Two-site model for the peak yield of a film-forming intermediate in a heated TEOS/O₃ feed

Claim to be shown

A reacts to I with constant k₁, and I reacts to P with constant k₂. Both steps are first order and irreversible, and no I or P enters with the feed. For k₁ ≠ k₂ the intermediate peaks at

t* = ln(k₁/k₂)/(k₁ − k₂), with yield Y = (k₁/k₂)^(k₂/(k₂ − k₁)).

For k₁ = k₂ = k the peak is at t* = 1/k and Y = 1/e. I define yield as the silicon present in I divided by all silicon fed, so unreacted A counts in the denominator.

The smallest model

In my labels, A is silicon in TEOS, I is silicon in the film-forming intermediate, and P is silicon in the inert oligomer. Counting silicon rather than molecules keeps A + I + P constant when several units join in one oligomer.

I give each silicon unit two equivalent reactive sites. They are a kinetic construct, and I do not identify them with particular bonds of TEOS. Each site reacts once with O₃, independently of the other, with probability k dt in a short time dt. The three states are then:

A: both sites unreacted
I: one site reacted
P: both sites reacted

State A has two sites that can react, so it is left at the rate 2k. State I has one left, so it is left at the rate k. The model is therefore the chain A → I → P with k₁ = 2k and k₂ = k.

Let x be the probability that a given site is still unreacted. From dx/dt = −kx and x(0) = 1 I get x = e^(−kt). Independence of the two sites gives the three fractions at once:

A = x²
I = 2x(1 − x)
P = (1 − x)²

They add up to 1. As a check on the rate equation for I, I differentiate:

dI/dt = (2 − 4x)(−kx) = 4kx² − 2kx.

The chain demands 2kA − kI = 2kx² − 2kx(1 − x) = 4kx² − 2kx, which is the same.

Completing the square gives the maximum without further calculus:

I = 1/2 − 2(x − 1/2)².

The largest value is 1/2, reached at x = 1/2, that is at t* = (ln 2)/k. At that moment A = 1/4, I = 1/2 and P = 1/4. The peak of I comes when each site has an even chance of having reacted.

Comparison with the general statement: k₁ = 2k and k₂ = k give t* = ln 2/(2k − k) = (ln 2)/k and Y = 2^(k/(k − 2k)) = 2^(−1) = 1/2. Time and height both agree exactly.

Numbers for a feed

I take a feed line at 500 K and 20000 Pa, with an O₃ mole fraction of 0.04 and a TEOS mole fraction of 0.0004. The gas moves as a plug at a constant 0.5 m/s, without axial mixing or wall reaction. Time t starts at the entrance of the hot zone, and for now the gas is at full temperature from there on.

The ideal gas law gives an O₃ density n = 1.16 × 10¹⁷ cm⁻³. For the reaction of one site with O₃ I use an assumed rate constant q = 10⁻¹⁶ cm³/s. With O₃ held constant, each site has the pseudo-first-order constant k = qn = 11.6 s⁻¹.

The results for this model feed are:

peak time t* = 59.8 ms
peak position ut* = 29.9 mm
density of I at the peak = 5.79 × 10¹⁴ cm⁻³

The time and the position rest on the assumed q. The yield of 1/2 does not, because q cancels from k₁/k₂. More O₃ moves the peak upstream in inverse proportion to n and leaves its height alone.

How closely must the outlet sit at the peak? Suppose I accept a fraction f = 0.95 of the maximum yield. The square form gives 2(x − 1/2)² = (1 − f)/2, hence

x = 1/2 ± √(1 − f)/2.

The upper sign gives the early limit, 42.4 ms or 21.2 mm. The lower sign gives the late limit, 81.7 ms or 40.8 mm. The product of the two x values is f/4, which is less than 1/4, so the two times add up to more than 2t*. The late margin is therefore the wider one.

Peak yield is not peak selectivity. The share of I in the silicon that has reacted is

I/(I + P) = 2x(1 − x)/(1 − x²) = 2x/(1 + x).

This falls steadily as x falls. It is 2/3 at the yield peak and tends to 1 at short times, where little TEOS has reacted.

What the O₃ excess does

I now drop the assumption of constant O₃ and let each site reaction use up one O₃ molecule. No other process makes or removes O₃. Per silicon unit, the number of sites reacted is I + 2P = 2(1 − x). With n₀ for the O₃ density at the entrance and ε for twice the ratio of TEOS to O₃ in the feed,

n = n₀[1 − ε(1 − x)] and dx/dt = −q n x.

The fractions are still x², 2x(1 − x) and (1 − x)², because both steps feel the same n. For ε < 1 the O₃ never runs out, x still passes through 1/2, and the maximum yield is still exactly 1/2. The time does change. Separating variables and integrating from x = 1/2 to x = 1,

q n₀ t* = ∫ dx/{x[1 − ε + εx]} = ln(2 − ε)/(1 − ε).

For ε → 0 this returns ln 2. In this feed ε = 0.0200, and the peak moves from 59.81 ms to 60.15 ms, later by 0.56 percent. In this model the excess of O₃ thus fixes the clock, while the height follows from the two sites.

What the warm-up does

The same reasoning covers a feed that heats up gradually. If k varies along the path but stays common to both sites, then x = exp(−∫k dt), and the peak comes when ∫k dt = ln 2. Its height is again 1/2.

As an example I hold O₃ constant and let the site constant rise linearly from 0 to its full value k during an assumed warm-up time θ = 20 ms, then stay there. For t ≥ θ the integral is k(t − θ/2). Setting it equal to ln 2 gives

t* = (ln 2)/k + θ/2,

provided that θ/2 ≤ (ln 2)/k, which holds here. The peak is now at 69.8 ms. The delay is half the warm-up time.

From two sites to any pair of constants

The two-site model fixes k₁/k₂ at 2. For the general chain I keep the three states and let r = k₁/k₂ be any positive number. With constant k₁ and k₂, A = e^(−k₁t), and for r ≠ 1 the solution of dI/dt = k₁A − k₂I with I(0) = 0 is

I = [r/(r − 1)] (e^(−k₂t) − e^(−k₁t)).

Its derivative is

dI/dt = k₂ [r/(r − 1)] e^(−k₂t) [r e^(−(k₁ − k₂)t) − 1].

For r > 1 the last bracket falls from positive to negative while the prefactor is positive. For r < 1 the bracket rises from negative to positive while the prefactor is negative. In both cases I rises first and falls afterwards, so there is one peak, at e^((k₁ − k₂)t*) = r. This is the stated t*.

The height follows from the balance at the peak. There dI/dt = 0, so k₂I = k₁A and

Y = r e^(−k₁t*) = r · r^(−r/(r − 1)) = r^(1/(1 − r)).

Written with the rate constants, this is (k₁/k₂)^(k₂/(k₂ − k₁)).

For r = 1 the equation gives I = kt e^(−kt), which peaks at kt = 1 with height 1/e. The general formula joins on smoothly, since ln r/(1 − r) → −1 as r → 1.

Is a larger r better at every r? I write ln Y = −g with g = ln r/(r − 1). Then

dg/dr = (1 − 1/r − ln r)/(r − 1)².

The inequality ln s < s − 1, valid for positive s ≠ 1, gives ln r > 1 − 1/r when I put s = 1/r. So g falls and Y rises with r, from 0 at r → 0 towards 1 at r → ∞. Since k₂t* = g as well, at fixed k₂ a higher yield comes with an earlier peak.

This link between height and time shows in the plot of I against t for four values of r, with k₂ held at the model feed's k = 11.6 s⁻¹. As r grows, the peak moves up and to the left. Since ln Y = −g = −k₂t*, every peak lies on the curve e^(−k₂t), which is also drawn.

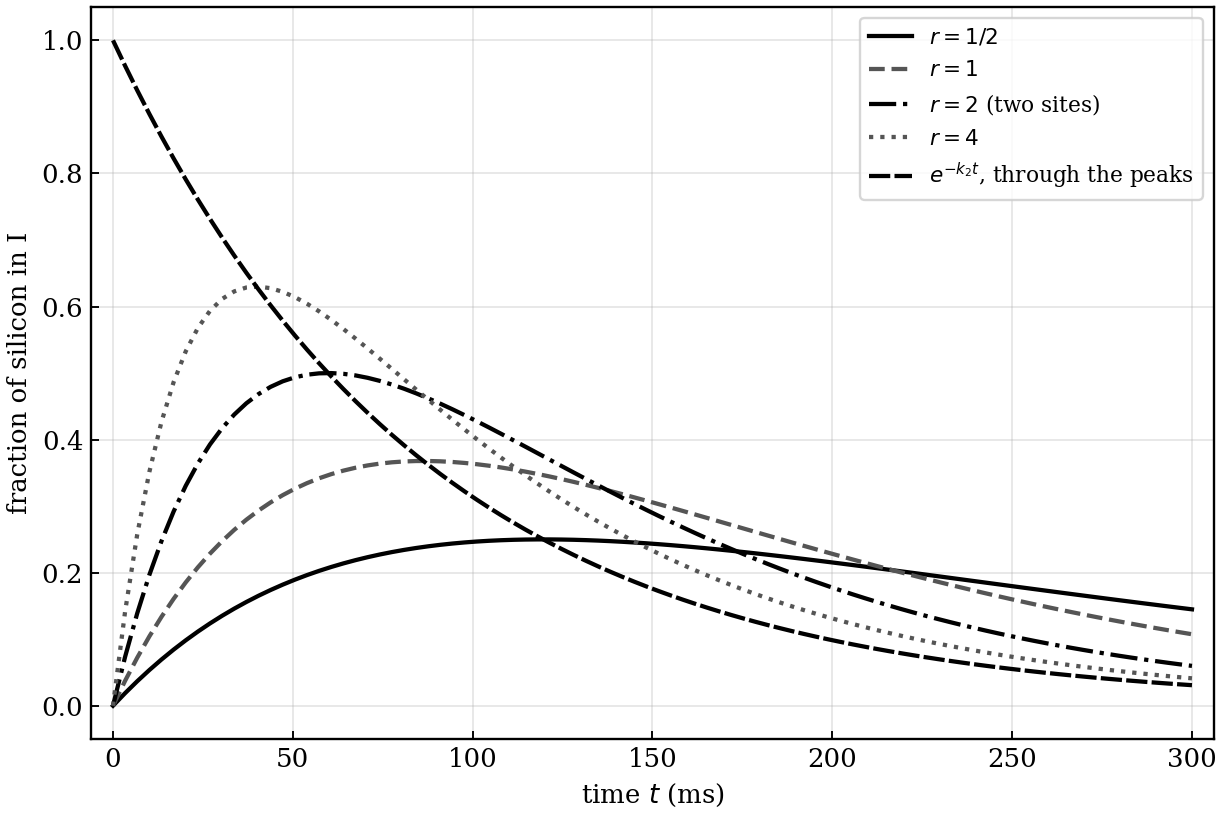

With k₂ kept at the k of the model feed and k₁ changed, I get:

r = 1/2: Y = 1/4 = 0.250, t* = 120 ms
r = 1: Y = 1/e = 0.368, t* = 86.3 ms
r = 2: Y = 1/2 = 0.500, t* = 59.8 ms
r = 4: Y = 4^(−1/3) = 0.630, t* = 39.9 ms

The third line is the two-site model. The first line shows a relation that holds for any r: Y(1/r) = Y(r)/r. Exchanging the values of k₁ and k₂ leaves t* unchanged, because its numerator and denominator both change sign, but it divides the yield by the old ratio r. The peak time by itself therefore cannot tell me which of two unequal constants belongs to the first step. The peak height can: it is above 1/e when the first step is the faster one and below 1/e when it is the slower one.